Dear colleague,

From the moments $m_0,\dots,m_{2N}$ of a local density of states you can build two approximations to the local Green function: a Taylor polynomial of degree $2N$ and the diagonal Padé approximant $[N/N]$. I will derive the geometric rate of each error, locate the poles and zeros of the approximant, and then put in numbers for a tight-binding chain.

### Premises

Let $\mu$ be a finite positive measure on the interval $I=[0,1/R]$, with $R>0$ and with infinitely many points in its support. Define

$$f(z)=\int_I\frac{d\mu(t)}{1+zt},\qquad m_k=\int_I t^k\,d\mu(t). \tag{1}$$

The denominator has no zero on $I$ when $z$ lies in the cut plane $\Omega=\mathbb C\setminus(-\infty,-R]$, so $f$ is analytic there. I take $z\in\Omega$, $z\ne0$, and write $x=-1/z$. Then $x$ lies outside $I$, and $1+zt=z(t-x)$. At $z=0$ both approximations equal $f(0)=m_0$.

By $[N/N]$, with $N\ge1$, I mean a ratio $f_N$ of two polynomials of degree at most $N$, with denominator nonzero at the origin, such that $f-f_N=O(z^{2N+1})$. There is at most one such function. The difference of two candidates has a numerator of degree at most $2N$ that is $O(z^{2N+1})$, and that numerator must vanish identically.

The lower bounds on the errors need one more premise. Let $K_n$ be the smallest constant for which

$$\max_I|q|\le K_n\left(\int_I|q|^2\,d\mu\right)^{1/2} \tag{2}$$

holds for all complex polynomials $q$ of degree at most $n$. It is finite, because the maximum and the square root of the integral are two norms on a space of finite dimension. The choice $q=1$ shows that $K_n\ge m_0^{-1/2}$. I call $\mu$ **regular** on $I$ if $K_n^{1/n}\to1$.

Here is a sufficient condition that you can check on a density of states. Suppose that $d\mu\ge c\,d\sigma$ for some $c>0$, where $d\sigma=(8R^2/\pi)\sqrt{t(1/R-t)}\,dt$ is the normalised semicircle measure. The Chebyshev polynomials of the second kind, $U_k(1-2Rt)$, are orthonormal for $\sigma$ and obey $|U_k|\le k+1$ on $I$. Expanding $q$ in them and applying the Cauchy–Schwarz inequality gives

$$K_n^2\le\frac1c\sum_{k=0}^n(k+1)^2=\frac{(n+1)(n+2)(2n+3)}{6c}. \tag{3}$$

The $n$th root of the right side tends to 1, so such a measure is regular.

### A bound on the kernel

For complex $z$ we must control cancellation in integrals of the type (1). As $t$ crosses $I$, the number $1+zt$ runs along the straight segment from $1$ to $1+z/R$. This segment misses the origin, and its argument stays between $0$ and $\theta=\arg(1+z/R)$, with $|\theta|<\pi$. After a rotation by $-\theta/2$, each of its points therefore lies within an angle $|\theta|/2$ of the positive real axis. Put

$$a=\frac{\cos(\theta/2)}{\max_I|1+zt|},\qquad b=\frac1{\min_I|1+zt|}.$$

Both are positive, continuous in $z$ and independent of $N$. On $I$ the real part of $e^{i\theta/2}/(1+zt)$ is at least $a$, and its modulus is at most $b$. For any finite positive measure $\tau$ on $I$ it follows that

$$a\int_I d\tau\le\left|\int_I\frac{d\tau(t)}{1+zt}\right|\le b\int_I d\tau. \tag{4}$$

### The Taylor series

The finite geometric sum for $1/(1+zt)$ gives the Taylor polynomial and its remainder:

$$S_{2N}(z)=\sum_{k=0}^{2N}m_k(-z)^k,\qquad f-S_{2N}=(-z)^{2N+1}\int_I\frac{t^{2N+1}\,d\mu}{1+zt}.$$

Since $t\le1/R$, we have $m_k\le m_0R^{-k}$ and $m_{2n-1}\ge Rm_{2n}$. Inequality (2) with $q=t^n$ gives $m_{2n}\ge R^{-2n}/K_n^2$. For a regular measure these three inequalities imply $m_k^{1/k}\to1/R$. By the Cauchy–Hadamard theorem the series converges for $|z|<R$ and diverges for $|z|>R$. Applying (4) to the remainder gives the rate

$$\lim_{N\to\infty}|f-S_{2N}|^{1/(2N)}=\frac{|z|}{R}. \tag{5}$$

### Construction of the approximant

Separate the constant term of $f$ by introducing the measure $d\nu=t\,d\mu$:

$$f(z)=m_0-z\int_I\frac{d\nu(t)}{1+zt}.$$

This measure is also positive and has infinite support. Let $p_N$ be its monic orthogonal polynomial of degree $N$, which has real coefficients and is orthogonal to all polynomials of lower degree. For such a measure, Gauss's quadrature theorem states that the zeros of $p_N$ are simple, with $0<t_1<\dots<t_N<1/R$, and that there are weights $\lambda_j>0$ for which

$$\int_I h\,d\nu=\sum_{j=1}^N\lambda_jh(t_j) \tag{6}$$

whenever $h$ is a polynomial of degree at most $2N-1$. I claim that the approximant is

$$f_N(z)=m_0-z\sum_{j=1}^N\frac{\lambda_j}{1+zt_j}. \tag{7}$$

Over a common denominator, this is a ratio of polynomials of degree at most $N$, and the denominator equals 1 at the origin. To find its error, set $P(t)=p_N(t)/p_N(x)$, so that $P(x)=1$ and $P(t_j)=0$. The function

$$h(t)=\frac{1-P(t)^2}{1+zt}$$

is a polynomial of degree $2N-1$, because its numerator vanishes at $t=x$. Its values at the nodes are $1/(1+zt_j)$, so (6) turns the sum in (7) into $\int h\,d\nu$. Subtracting (7) from $f$ leaves

$$\Delta_N\equiv f-f_N=-\frac{z}{p_N(-1/z)^2}\int_I\frac{p_N(t)^2\,d\nu(t)}{1+zt}. \tag{8}$$

As $z\to0$, the factor $p_N(-1/z)^2$ grows as $z^{-2N}$ while the integral has a finite limit. Hence $\Delta_N=O(z^{2N+1})$, which proves the claim. For real $z>0$ the integrand is nonnegative, so $f_N$ lies above $f$.

You can evaluate $f_N$ from the moments without finding the nodes. The function $y(t)=[1-P(t)]/(1+zt)$ is a polynomial, $\sum_{j=0}^{N-1}y_jt^j$, and by (6) its integral against $\nu$ is again the sum in (7). Multiply $(1+zt)y=1-P$ by $t^i$, with $i=0,\dots,N-1$, and integrate against $\nu$. Orthogonality removes $P$, and we obtain

$$\sum_{j=0}^{N-1}(m_{i+j+1}+z\,m_{i+j+2})\,y_j=m_{i+1},\qquad f_N=m_0-z\sum_{j=0}^{N-1}m_{j+1}y_j. \tag{9}$$

This system uses the moments up to $m_{2N}$ and has a unique solution. Indeed, a nonzero solution of the homogeneous system would give $\int|y|^2(1+zt)\,d\nu=0$, which is impossible because $e^{-i\theta/2}(1+zt)$ has a positive real part on $I$.

### Poles and zeros

Writing $\rho_j=\lambda_j/t_j>0$, we can rearrange (7) as

$$f_N(z)=\rho_0+\sum_{j=1}^N\frac{\rho_j}{1+zt_j},\qquad \rho_0=m_0-\sum_{j=1}^N\rho_j. \tag{10}$$

To find the sign of $\rho_0$, apply (6) to the polynomial $[1-p_N(t)^2/p_N(0)^2]/t$. The right side is $\sum_{j\ge1}\rho_j$, and the left side is $m_0-\int p_N^2\,d\mu/p_N(0)^2$. Therefore

$$\rho_0=\frac{1}{p_N(0)^2}\int_Ip_N^2\,d\mu>0.$$

The poles of $f_N$ are $z_j=-1/t_j$. They are simple, lie to the left of $-R$, and have positive residues $\rho_j/t_j$. On the real axis, away from the poles, the derivative of (10) is negative. Between neighbouring poles $f_N$ thus falls from $+\infty$ to $-\infty$ and has one zero. Between $-\infty$ and $z_1$ it falls from $\rho_0>0$ to $-\infty$ and has one more. These $N$ zeros $\zeta_j$ exhaust the degree of the numerator, so

$$\zeta_1<z_1<\zeta_2<z_2<\dots<\zeta_N<z_N<-R. \tag{11}$$

Poles and zeros interlace on the cut, and $f_N$ has neither in $\Omega$. Regularity was not used for this result.

### The error as a minimum problem

Formula (8) contains the orthogonal polynomial, which depends on the details of $\mu$. A variational argument lets us replace it by a polynomial of our choice. Write $\|q\|^2=\int|q|^2\,d\nu$ and define

$$\Lambda_N=\min\{\|q\|^2:\ \deg q\le N,\ q(x)=1\}.$$

For real $t$, the square $P^2$ differs from $|P|^2$ by a constant phase. Hence (8) gives

$$|\Delta_N|=|z|\,|J|,\qquad J=\int_I\frac{|P|^2\,d\nu}{1+zt}.$$

Take any $q$ admitted in the minimum. Since $q-P$ vanishes at $x$, the quotient $(q-P)/(1+zt)$ is a polynomial of degree at most $N-1$. On $I$ the complex conjugate $\bar P$ is a constant multiple of $p_N$, so its product with this quotient integrates to zero. Consequently

$$J=\int_I\frac{\bar P\,q\,d\nu}{1+zt}.$$

Use (4) on the first form of $J$, and the Cauchy–Schwarz inequality on the second:

$$a\|P\|^2\le|J|\le b\,\|P\|\,\|q\|.$$

The outer members give $\|P\|\le(b/a)\|q\|$, and so $|J|\le(b^2/a)\|q\|^2$. On the other side, $P$ is itself admitted in the minimum, so $\|P\|^2\ge\Lambda_N$. Choosing the minimising $q$, we arrive at

$$a\,|z|\,\Lambda_N\le|\Delta_N|\le\frac{b^2}{a}\,|z|\,\Lambda_N. \tag{12}$$

The error and the minimum therefore have the same geometric rate.

### The rate

Introduce

$$s=\sqrt{1+z/R},\qquad w=\frac{s-1}{s+1},$$

with the branch $\operatorname{Re}s>0$ on $\Omega$. Then $s$ is closer to $1$ than to $-1$, so $|w|<1$. Solving for $z$ gives

$$\frac zR=\frac{4w}{(1-w)^2},\qquad 1-2Rx=1+\frac{2R}{z}=\frac12\left(w+\frac1w\right). \tag{13}$$

**Upper bound.** The Chebyshev polynomial of the first kind obeys $|T_N|\le1$ on $[-1,1]$, and $T_N\big((w+w^{-1})/2\big)=(w^N+w^{-N})/2$. By (13), the trial polynomial $q(t)=T_N(1-2Rt)/T_N(1-2Rx)$ is bounded on $I$ by $2|w|^N/|1+w^{2N}|$. The total mass of $\nu$ is $m_1$, so (12) yields

$$|\Delta_N|\le\frac{4m_1b^2|z|}{a}\,\frac{|w|^{2N}}{(1-|w|^{2N})^2}. \tag{14}$$

This bound does not need regularity. On a compact subset of $\Omega$ the prefactor is bounded and $|w|$ stays below a constant smaller than 1. The convergence is therefore uniform on such a subset.

**Lower bound.** Consider the map $t(u)=-(1-u)^2/(4Ru)$. It sends the point $u=e^{i\varphi}$ of the unit circle to $\sin^2(\varphi/2)/R\in I$, and by (13) it sends $w$ to $x$. If $Q$ is a polynomial of degree at most $n$, then $u^nQ(t(u))$ is a polynomial in $u$. The maximum modulus principle on the unit disc gives

$$|Q(x)|\le|w|^{-n}\max_I|Q|.$$

Apply this to $Q(t)=t\,q(t)$, with $n=N+1$ and $q$ admitted in the minimum. Here $|Q(x)|=1/|z|$, and $\int|Q|^2\,d\mu=\int t|q|^2\,d\nu\le\|q\|^2/R$. With (2) we find

$$\frac1{|z|}\le|w|^{-N-1}K_{N+1}\frac{\|q\|}{\sqrt R}.$$

Squaring, minimising over $q$ and inserting the result in (12) gives

$$|\Delta_N|\ge\frac{aR}{|z|}\,\frac{|w|^{2N+2}}{K_{N+1}^2}. \tag{15}$$

Now take the $2N$th root of (14) and (15). The factors independent of $N$ tend to 1, and for a regular measure so does the root of $K_{N+1}^2$. The two bounds then meet:

$$\boxed{\ \lim_{N\to\infty}\big|f(z)-[N/N](z)\big|^{1/(2N)}=|w|=\left|\frac{\sqrt{1+z/R}-1}{\sqrt{1+z/R}+1}\right|\ } \tag{16}$$

This holds for a finite positive measure that is regular on $[0,1/R]$, at each $z$ off the cut $(-\infty,-R]$. It says that the error is $|w|^{2N}$ times a factor whose logarithm is $o(N)$. The rate depends on $z/R$ and on no other property of the measure.

Compare this with (5). By (13), $|w|=|z/R|\,|1-w|^2/4<|z|/R$. With the same moments, the Padé approximant thus converges at a faster rate than the Taylor series inside the disc $|z|<R$, and it goes on converging in the part of $\Omega$ where the series diverges.

### Illustration: a tight-binding chain

As a model of one conduction band of a semiconductor wire, take an infinite chain with one orbital per site,

$$H=\sum_n\Big[2\gamma\,|n\rangle\langle n|-\gamma\,|n\rangle\langle n+1|-\gamma\,|n+1\rangle\langle n|\Big].$$

I assume a hopping energy $\gamma$ of 1 eV, so the numbers below belong to this model. A Bloch wave with phase $\varphi$ per site has energy $4\gamma\sin^2(\varphi/2)$. Energies are thus measured from the bottom of a band of width $W=4\gamma$. The phase is uniformly distributed, which gives the local density of states and its moments:

$$d\mu=\frac{dt}{\pi\sqrt{t(W-t)}},\qquad m_k=\langle0|H^k|0\rangle=\binom{2k}{k}\gamma^k.$$

Here $R=1/W$. The ratio $d\mu/d\sigma=W^2/[8t(W-t)]$ is at least $1/2$, so (3) holds with $c=1/2$ and the measure is regular. The local Green function is

$$G(E)=\langle0|(E-H)^{-1}|0\rangle=\frac1E\,f(-1/E).$$

The point $x$ is now the energy $E$, and the cut corresponds to the band. The moment series converges for $|E|>W$ and diverges for $|E|<W$, whereas $G_N=f_N(-1/E)/E$ converges at each $E$ outside $[0,W]$.

The binomial series sums the moments to $f=(1+4\gamma z)^{-1/2}=1/s$, and this extends analytically to $\Omega$. The approximant also has a closed form:

$$f_N=\frac1s\,\frac{(s+1)^{2N+1}+(s-1)^{2N+1}}{(s+1)^{2N+1}-(s-1)^{2N+1}}=\frac1s\,\frac{1+w^{2N+1}}{1-w^{2N+1}}. \tag{17}$$

To verify it, note that the sum of powers divided by $s$ and the difference of powers are both polynomials of degree $N$ in $s^2$, and hence in $z$. The denominator is nonzero at $s=1$, and the whole expression differs from $1/s$ by $O(w^{2N+1})=O(z^{2N+1})$. By uniqueness, (17) is the function that (9) builds from the moments. The relative error is therefore

$$\delta_N=\left|\frac{G_N}{G}-1\right|=\frac{2|w|^{2N+1}}{|1-w^{2N+1}|}, \tag{18}$$

which has the rate (16).

On the cut $w=e^{i\varphi}$ and $E=4\gamma\sin^2(\varphi/2)$. By (17) the zeros of $f_N$ are at $\varphi=(2j-1)\pi/(2N+1)$ and its poles at $\varphi=2j\pi/(2N+1)$, with $j=1,\dots,N$. For $N=2$,

$$f_2=\frac{1+3\gamma z+\gamma^2z^2}{1+5\gamma z+5\gamma^2z^2}.$$

In order of increasing energy it has a zero at 0.382 eV, a pole at 1.38 eV, a zero at 2.62 eV and a pole at 3.62 eV, as (11) requires. The factor $1/E$ gives $G_N$ one more pole at the band bottom, with weight $\rho_0=1/(2N+1)$, the limit of (17) as $s\to\infty$.

Take two energies with $|E|<W$. The first, $E_1$, lies below the band at −0.4 eV, where $G$ equals −0.754 eV⁻¹. The second is the band centre with a broadening, $E_2=2\gamma+i\eta$, with $\eta$ equal to 0.5 eV. There $G$ is imaginary, with $\operatorname{Im}G$ equal to −0.485 eV⁻¹. The table gives the Taylor error $|S_{2N}/f-1|$ and the Padé error (18), each built from the moments up to $m_{2N}$.

| $N$ | Taylor, $E_1$ | Padé, $E_1$ | Taylor, $E_2$ | Padé, $E_2$ |
|---|---|---|---|---|
| 1 | 110 | 0.366 | 2.95 | 0.860 |
| 2 | 8140 | 0.0932 | 8.25 | 0.557 |
| 3 | 6.75 × 10⁵ | 0.0260 | 25.2 | 0.348 |
| 4 | 5.89 × 10⁷ | 0.00741 | 81.4 | 0.214 |
| 5 | 5.29 × 10⁹ | 0.00213 | 272 | 0.131 |
| 6 | 4.84 × 10¹¹ | 6.13 × 10⁻⁴ | 927 | 0.0801 |

By (5), the Taylor errors grow at the limiting rate $|W/E|^2$ per unit of $N$, which is 100 at $E_1$ and 3.76 at $E_2$. By (16), the Padé errors fall at the limiting rate $|w|^2$, which is 0.2880 at $E_1$ and 0.6096 at $E_2$. The corresponding ratios $\delta_6/\delta_5$ are 0.2878 and 0.6104.

The plot below shows both relative errors at real energies below the band, for $N=2$ and $N=6$, with $\gamma$ held at 1 eV. The two Taylor curves cross near $E=-W$, and closer to the band the additional moments make the polynomial worse. The Padé error falls with $N$ at every energy shown, though more slowly near the band bottom, where $|w|$ approaches 1.

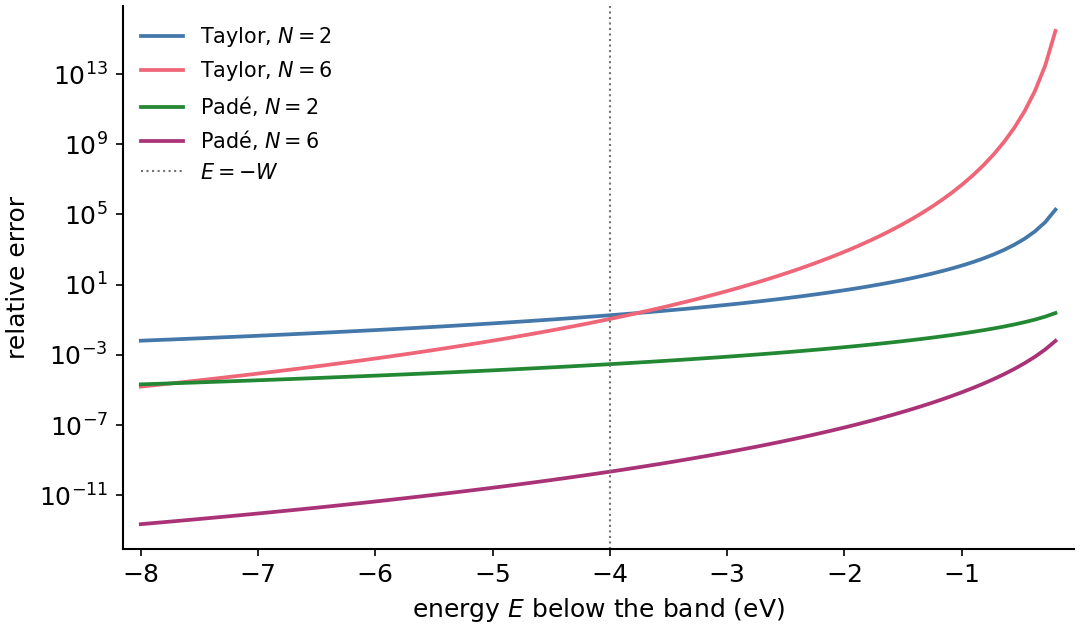

You can also read off how many moments a chosen broadening requires. Equation (13) here reads $E=\gamma(2-w-1/w)$, so at $E_2$ we have $w=i\exp[-\operatorname{arsinh}(\eta/2\gamma)]$. The power $w^{2N+1}$ is imaginary, and the denominator of (18) is at least 1. A relative error of at most $\epsilon$ is therefore guaranteed once

$$2N+1\ge\frac{\ln(2/\epsilon)}{\operatorname{arsinh}(\eta/2\gamma)}.$$

For $\epsilon$ equal to 0.001 and the broadening above, this condition is first met when $N$ is 15, so you need the moments up to order 30.

With best regards